# Choosing an electron density that tolerates a miscut

Electrons held at a SrTiO₃ surface can occupy three orbitals, $xy$, $yz$ and $zx$. Suppose you want a third of them in each, and the $xy$ share must stay within 5 percentage points of that when the surface is cut 1° off its intended tilt. Cover the legend of panel (c) and order its three curves by electron density, from shape alone. Then choose the lowest of the three densities that meets the requirement.

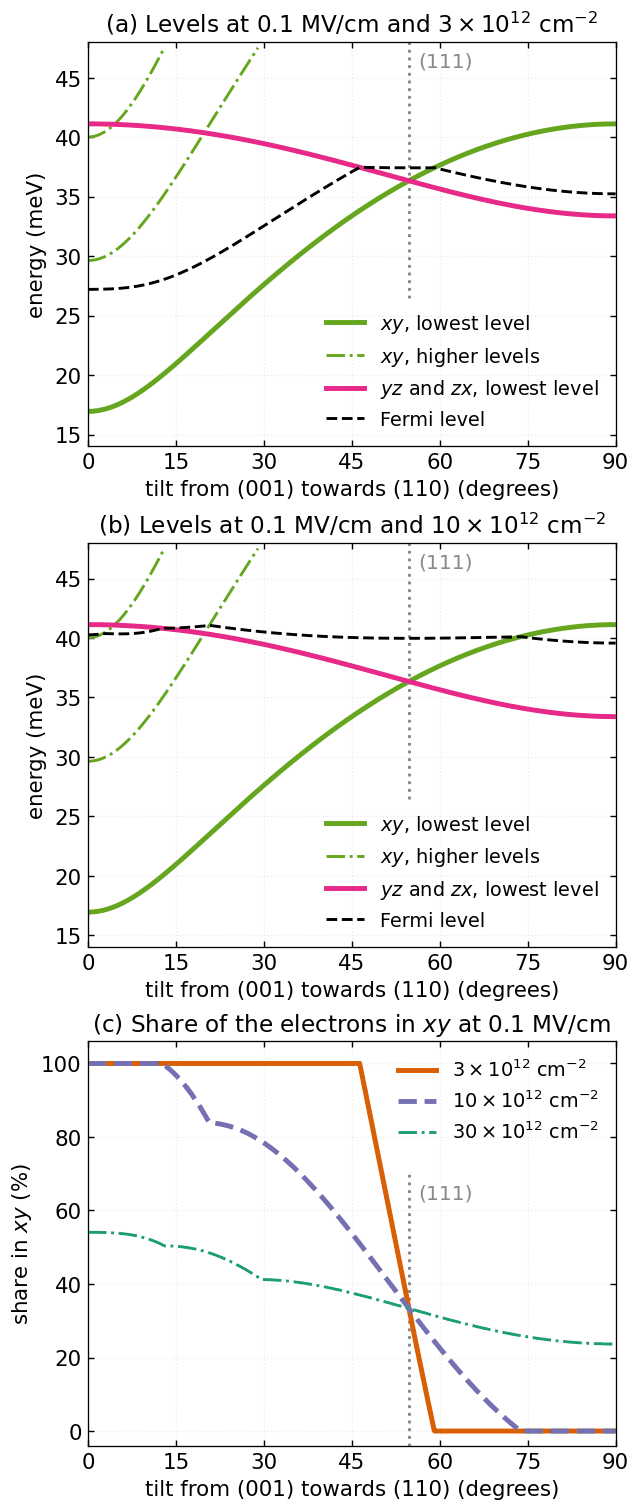

**Where to cut.** All three curves in (c) pass through one point, at the (111) surface. There the three orbitals have the same mass along the surface normal, so the field lifts their lowest levels equally, and electrons divide evenly however many there are. The meeting point fixes the tilt but says nothing about the order. The slopes must supply that.

**What sets the slope.** In (a), the thick green and magenta levels are about 4 meV apart at 45°, roughly 10° from their crossing. A 1° miscut therefore separates them by about 0.4 meV. Compare this with the depth of filling, the height of the black dashed line above the crossing: only about 1 meV in (a), and clearly more in (b). The same small separation moves a large fraction of a shallow filling and a small fraction of a deep one.

**The order.** The steepest curve has the fewest electrons and the flattest has the most. From low to high density: solid, dashed, dash-dotted.

**The choice.** The solid curve falls from 100% to zero between about 46° and 59°, or nearly 8 points per degree. It fails. Now take the slope of the dashed curve where it crosses the dotted line: it passes. Choose $10\times10^{12}$ cm$^{-2}$, on (111).

**A bonus at high density.** The dash-dotted curve has ten times the density of the solid one, so level separation alone would give it a tenth of the slope, about 0.8 points per degree. Between 45° and 65° it actually falls by only about 9 points, or 0.45 per degree. Tilting towards (110) also makes the $xy$ orbital lighter along the normal, which raises its number of states per unit energy. As its level rises, each meV of filling holds more electrons, and this offsets part of the loss.

**Before ordering a crystal.** These curves come from a model with rounded masses, a fixed uniform field, zero temperature and no coupling between orbitals. Spin–orbit coupling with a strength of 20 meV would split the shared (111) level by 30 meV, far more than the filling depths in (a) and (b). The chosen density is thus a starting point for a calculation that includes the coupling, not a specification for a real layer.